# Blur of the negative-ion image of the racetrack

A negative ion that starts at the target is pushed away from it by the same sheath that pulls positive ions in. The push acts along the target normal, so the substrate receives a projected image of the emitting track. I want the radius of the spot into which one emitting point is spread, and then what that spot does to a band of emission.

## Premises and conventions

1. Target and substrate are parallel planes a distance $d$ apart. The coordinate $z$ runs from the target surface, $z=0$, to the substrate, $z=d$. The point opposite an origin on the target is the foot of the perpendicular from that origin to the substrate.
2. The ion has charge $-e$, with $e>0$, and mass $m$. It leaves the surface with kinetic energy $E_0>0$ at an angle $\theta$ from the outward normal, $0\le\theta<\pi/2$.
3. The electric potential $\phi$ depends on $z$ alone and is constant in time. I measure it from the target surface, so $\phi(0)=0$. It rises to $\phi(s)=V>0$ at the sheath edge $z=s<d$ and keeps the value $V$ from there to the substrate.
4. Within the sheath $\phi$ is nondecreasing and concave. By Poisson's equation, $\phi''=-\rho/\varepsilon_0$, concavity means that the net charge density $\rho$ in the sheath is nowhere negative.
5. There are no collisions with gas, and I set the magnetic force on the ions to zero. If an ion loses its extra electron beyond the sheath edge, I take its velocity to be unchanged. Its path is then unchanged too, because that region has no field.
6. "Thin sheath" means the limit $s/d\to0$ at fixed $E_0$, $V$ and $d$.

I use the ratio

$$\varepsilon=\frac{E_0}{eV}$$

and the length

$$b=d\sqrt{\varepsilon}=d\sqrt{\frac{E_0}{eV}} .$$

The claim to prove is that $b$ is the blur radius for a thin sheath.

## Velocity components

The field has no component parallel to the target. The parallel velocity therefore keeps its initial value,

$$v_\parallel=\sqrt{\frac{2E_0}{m}}\,\sin\theta .$$

The charge is $-e$, so the potential energy at height $z$ is $-e\phi(z)$, and energy conservation reads

$$\frac m2\left(v_\parallel^2+v_z^2\right)-e\phi(z)=E_0 .$$

I subtract the constant parallel part, $\tfrac m2v_\parallel^2=E_0\sin^2\theta$, and get

$$\frac m2 v_z^2=E_0\cos^2\theta+e\phi(z).$$

The sheath thus adds its energy to the normal motion. The right-hand side is positive for $\theta<\pi/2$ and does not decrease with $z$, so the ion does not turn back and reaches the substrate.

## Landing distance

During the time $dt=dz/v_z$ the ion moves sideways by $v_\parallel\,dt$. Summed over the whole gap, the landing distance from the opposite point is

$$r(\theta)=\int_0^d\frac{v_\parallel}{v_z}\,dz
=\int_0^d\frac{\sqrt{E_0}\,\sin\theta}{\sqrt{E_0\cos^2\theta+e\phi(z)}}\,dz .$$

The mass has cancelled. Dividing numerator and denominator by $\sqrt{eV}$ gives

$$r(\theta)=\sqrt{\varepsilon}\int_0^d\frac{\sin\theta}{\sqrt{\varepsilon\cos^2\theta+\phi(z)/V}}\,dz .$$

## Which emission angle lands farthest

I look at the integrand at one fixed height $z>0$. Let $q=\cos^2\theta$ and $\eta=\phi(z)/(\varepsilon V)$. Apart from a factor that does not depend on angle, the square of the integrand is

$$\frac{1-q}{q+\eta},\qquad
\frac{d}{dq}\,\frac{1-q}{q+\eta}=-\frac{1+\eta}{(q+\eta)^2}<0 .$$

As $\theta$ grows, $q$ falls, so the integrand grows at every height. The landing distance therefore increases with $\theta$, and its least upper bound is the limit of grazing emission, $\theta\to\pi/2$. Because the integrands increase towards their limit, the monotone convergence theorem lets me take the limit under the integral:

$$r_{\max}=\sqrt{\varepsilon}\int_0^d\frac{dz}{\sqrt{\phi(z)/V}}
=\sqrt{\varepsilon}\left[d-s+\int_0^s\frac{dz}{\sqrt{\phi(z)/V}}\right].$$

The term $d-s$ comes from the field-free part, where $\phi=V$. What remains is the integral over the sheath, where a grazing ion starts with no normal velocity and moves slowly at first. I have to show that this slow start does not spoil the limit.

## Bounds for a sheath of finite thickness

In the sheath $\phi\le V$, so the integrand $1/\sqrt{\phi/V}$ is at least 1 and

$$\int_0^s\frac{dz}{\sqrt{\phi/V}}\ge s .$$

For the other side I use concavity. The graph of $\phi$ lies on or above the chord that joins its end points, so

$$\frac{\phi(z)}{V}\ge\frac zs,\qquad
\int_0^s\frac{dz}{\sqrt{\phi/V}}\le\int_0^s\sqrt{\frac sz}\,dz=2s .$$

I insert both estimates in $r_{\max}$:

$$\boxed{\,d\sqrt{\frac{E_0}{eV}}\;\le\; r_{\max}\;\le\;(d+s)\sqrt{\frac{E_0}{eV}}\,}$$

The relative excess over $b$ is at most $s/d$. In the thin-sheath limit the two sides meet, and

$$r_{\max}\to b=d\sqrt{\frac{E_0}{eV}} .$$

This is the result sought. Two profiles show how the bounds work.

**Uniform field.** Here $\phi/V=z/s$, the chord itself, and the upper bound is reached. I can confirm this from Newton's law without the energy integral. The acceleration is $a=eV/(ms)$, and a grazing ion needs the time $t_s$ given by $s=\tfrac12at_s^2$, so

$$t_s=s\sqrt{\frac{2m}{eV}}=\frac{2s}{v_n},\qquad v_n=\sqrt{\frac{2eV}{m}} .$$

It then drifts for the time $(d-s)/v_n$. With $v_\parallel=\sqrt{2E_0/m}$ the total sideways distance is

$$v_\parallel\,\frac{2s+d-s}{v_n}=(d+s)\sqrt{\frac{E_0}{eV}} .$$

**Uniform positive charge, with no field at the sheath edge.** Poisson's equation gives $\phi/V=1-(1-z/s)^2$. With $x=1-z/s$,

$$\int_0^s\frac{dz}{\sqrt{\phi/V}}=s\int_0^1\frac{dx}{\sqrt{1-x^2}}=\frac{\pi}{2}\,s ,$$

hence $r_{\max}=\sqrt\varepsilon\,[\,d+(\pi/2-1)s\,]$, which lies between the two bounds.

## Every angle in the thin-sheath limit

For the shape of the spot I need $r(\theta)$ at all angles. The sheath part of the landing distance is positive or zero, and since $\sin\theta\le1$ and $\varepsilon\cos^2\theta\ge0$ it is no larger than

$$\sqrt\varepsilon\int_0^s\frac{dz}{\sqrt{\phi/V}}\le2s\sqrt\varepsilon .$$

It vanishes with $s$, whatever the angle. The field-free part has the constant integrand with $\phi=V$ and length $d-s\to d$. So for a thin sheath

$$r(\theta)=d\,\frac{\sqrt\varepsilon\,\sin\theta}{\sqrt{1+\varepsilon\cos^2\theta}} .$$

At $\theta=0$ this is zero, and as $\theta\to\pi/2$ it tends to $b$.

## How the spot is filled

The radius needed no angular law. The density inside the spot does, so from here on I add a premise: ions of the single energy $E_0$ leave with the cosine law, with probability $\cos\theta/\pi$ per unit solid angle and no preferred azimuth.

The probability of an angle between $\theta$ and $\theta+d\theta$ is

$$\frac{\cos\theta}{\pi}\,2\pi\sin\theta\,d\theta=2\sin\theta\cos\theta\,d\theta=d(\sin^2\theta).$$

The variable $u=\sin^2\theta$ is therefore uniformly distributed between 0 and 1. In terms of $u$ the landing law is

$$\frac{r^2}{d^2}=\frac{\varepsilon u}{1+\varepsilon-\varepsilon u} .$$

I solve for $u$. Multiplying out gives $r^2(1+\varepsilon)-r^2\varepsilon u=d^2\varepsilon u$, so

$$u=\frac{(1+\varepsilon)\,r^2}{\varepsilon\,(d^2+r^2)} .$$

Since $r$ increases with $u$ and $u$ is uniform, this is also the fraction $F(r)$ of ions that land within $r$, for $0\le r\le b$. At $r=b$ we have $r^2=\varepsilon d^2$ and $F=1$, as it must be. At half the radius, $r^2=\varepsilon d^2/4$ and

$$F(b/2)=\frac{1+\varepsilon}{4+\varepsilon} .$$

The landing probability per unit area follows by differentiation:

$$p(r)=\frac{1}{2\pi r}\frac{dF}{dr}=\frac{(1+\varepsilon)\,d^2}{\pi\varepsilon\,(d^2+r^2)^2},\qquad r<b,$$

and $p=0$ for $r>b$. The ratio of the density just inside the rim to that at the centre is

$$\frac{p(b)}{p(0)}=\frac{1}{(1+\varepsilon)^2} .$$

As $\varepsilon\to0$ this ratio tends to 1. The spot then becomes a uniformly filled disc with a sharp rim.

The mean square landing distance is the average over the uniform variable $u$. I split the fraction,

$$\frac{\varepsilon u}{1+\varepsilon-\varepsilon u}=-1+\frac{1+\varepsilon}{1+\varepsilon-\varepsilon u},$$

and integrate from 0 to 1:

$$\langle r^2\rangle=d^2\left[\frac{1+\varepsilon}{\varepsilon}\ln(1+\varepsilon)-1\right].$$

For small $\varepsilon$ the bracket tends to $\varepsilon/2$, which is the value for a uniform disc of radius $b$.

## A spread of emission energies

If the ions have various energies $E\le E_0$, each lands within $(d+s)\sqrt{E/eV}\le(d+s)\sqrt{E_0/eV}$. The radius found above then holds with $E_0$ read as the highest energy present.

If the distribution has a long tail, the mean square is the more useful measure. For one energy $E$ and a thin sheath, the denominator $1+\varepsilon(1-u)$ is at least 1, so $r^2\le d^2\varepsilon u$ with $\varepsilon=E/eV$. The average of $u$ is $1/2$. If the cosine law holds at each energy, then

$$\langle r^2\rangle\le\frac{d^2\langle E\rangle}{2eV},$$

where $\langle E\rangle$ is the mean emission energy, provided it is finite.

## From the point to the racetrack

Let the racetrack be the part of the target that emits. Each of its points fills a spot of radius $b$. A substrate point whose foot on the target is farther than $b$ from the track receives no negative ions. This holds for a track of any shape.

For the profile I take a straight piece of track as a band of width $w$, $|x|\le w/2$, which emits $J_0$ ions per unit area and time, uniformly. I look at substrate points farther than $b$ from the ends of the piece and from other parts of the track. The band may then be treated as endless along $y$. I return to the single energy $E_0$ and define the projected density

$$L(x)=\int_{-\infty}^{\infty}p\!\left(\sqrt{x^2+y^2}\right)dy .$$

It is even, continuous, zero for $|x|\ge b$, and its integral over $x$ is 1. The arriving flux is

$$J(x)=J_0\int_{-w/2}^{w/2}L(x-x')\,dx' .$$

Three statements follow.

- **Extent.** $J=0$ for $|x|\ge w/2+b$. The image of the band has full width $w+2b$.
- **Plateau.** If $w>2b$, then for $|x|\le w/2-b$ the integral covers the whole of $L$, and $J=J_0$. The plateau has width $w-2b$.
- **Edge.** If $w\ge b$, then at $x=w/2$ the integral covers exactly one half of $L$, and $J=J_0/2$. If $w>2b$, the image has the plateau height $J_0$, and its half-height points lie opposite the edges of the track.

The plateau condition $w>2b$ can be solved for the sheath voltage:

$$V>\frac{4d^2E_0}{e\,w^2} .$$

The steepness at the edge comes from differentiating $J$:

$$\frac{dJ}{dx}=J_0\left[L(x+w/2)-L(x-w/2)\right].$$

At $x=w/2$ and for $w\ge b$ the first term is $L(w)=0$, so the slope is $-J_0L(0)$. With $y=td$,

$$L(0)=\frac{1+\varepsilon}{\pi\varepsilon d}\int_{-\sqrt\varepsilon}^{\sqrt\varepsilon}\frac{dt}{(1+t^2)^2} .$$

An antiderivative of $1/(1+t^2)^2$ is $\tfrac12\left[t/(1+t^2)+\arctan t\right]$. It is odd, so the symmetric limits double it, and

$$L(0)=\frac{\sqrt\varepsilon+(1+\varepsilon)\arctan\sqrt\varepsilon}{\pi\varepsilon d} .$$

I define the edge width as $\Delta=1/L(0)$, the distance over which a straight line with the slope at the edge would climb from 0 to $J_0$:

$$\Delta=\frac{\pi\varepsilon d}{\sqrt\varepsilon+(1+\varepsilon)\arctan\sqrt\varepsilon} .$$

For small $\varepsilon$ the denominator tends to $2\sqrt\varepsilon$, and $\Delta/b\to\pi/2$.

Last, the root-mean-square half-width of the image. The landing coordinate is the sum of the starting coordinate, which is uniform over $w$ with variance $w^2/12$, and an independent displacement. With no preferred azimuth the displacement has mean zero and variance $\langle r^2\rangle/2$. Variances of independent quantities add:

$$\sigma^2=\frac{w^2}{12}+\frac{\langle r^2\rangle}{2} .$$

## Numerical illustration: barium titanate at 150 V

I take a model source with a barium titanate target and a sheath voltage of $V=$ 150 V. The emitted ions are assumed to be O$^-$; their mass does not enter. The target-substrate distance is 60 mm and the straight piece of racetrack is 30 mm wide. I assume an emission energy $E_0=$ 6 eV, a sheath thickness $s=$ 0.5 mm and the cosine law. The numbers below belong to this model.

The energy ratio is

$$\varepsilon=\frac{E_0}{eV}=0.0400,\qquad \sqrt\varepsilon=0.200 .$$

The thin-sheath blur radius is therefore $b=$ 12.00 mm. With the assumed sheath thickness, the bounds place $r_{\max}$ between 12.00 mm and 12.10 mm.

The remaining values use the thin-sheath formulas:

| Quantity | Value |
|---|---|
| Fraction of ions within $b/2$ | 0.257 |
| Rim density over centre density, $p(b)/p(0)$ | 0.925 |
| Root-mean-square landing distance | 8.43 mm |
| Full width of the image, $w+2b$ | 54 mm |
| Plateau width, $w-2b$ | 6 mm |
| Edge width $\Delta$ | 18.6 mm |
| Root-mean-square half-width $\sigma$ | 10.5 mm |

The plateau requires a sheath voltage above 96 V, which the 150 V of this source exceeds. The middle of the band image therefore receives the full emitted flux $J_0$, while each edge is spread over a distance $b$ to either side of the line opposite the track edge.

Position $x$ across the band is the horizontal axis of the plot, and the curve shows the thin-sheath flux $J/J_0$ for fixed $V=$ 150 V, $E_0=$ 6 eV, $d=$ 60 mm and $w=$ 30 mm. The flux keeps its full value only on the narrow plateau in the middle, passes through one half opposite each track edge and reaches zero at $|x|=$ 27 mm.

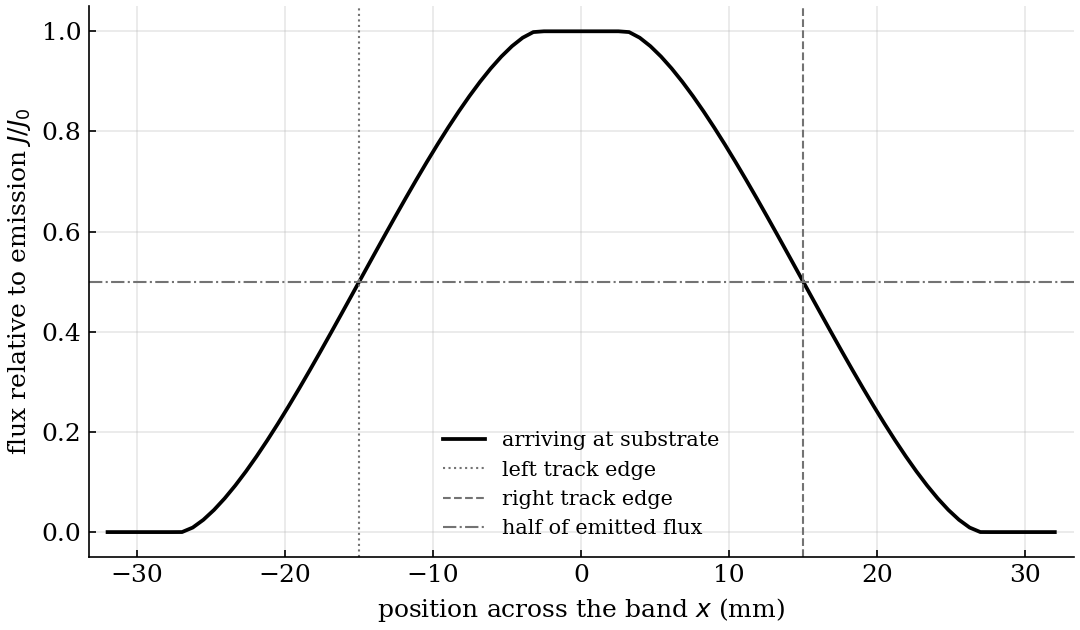

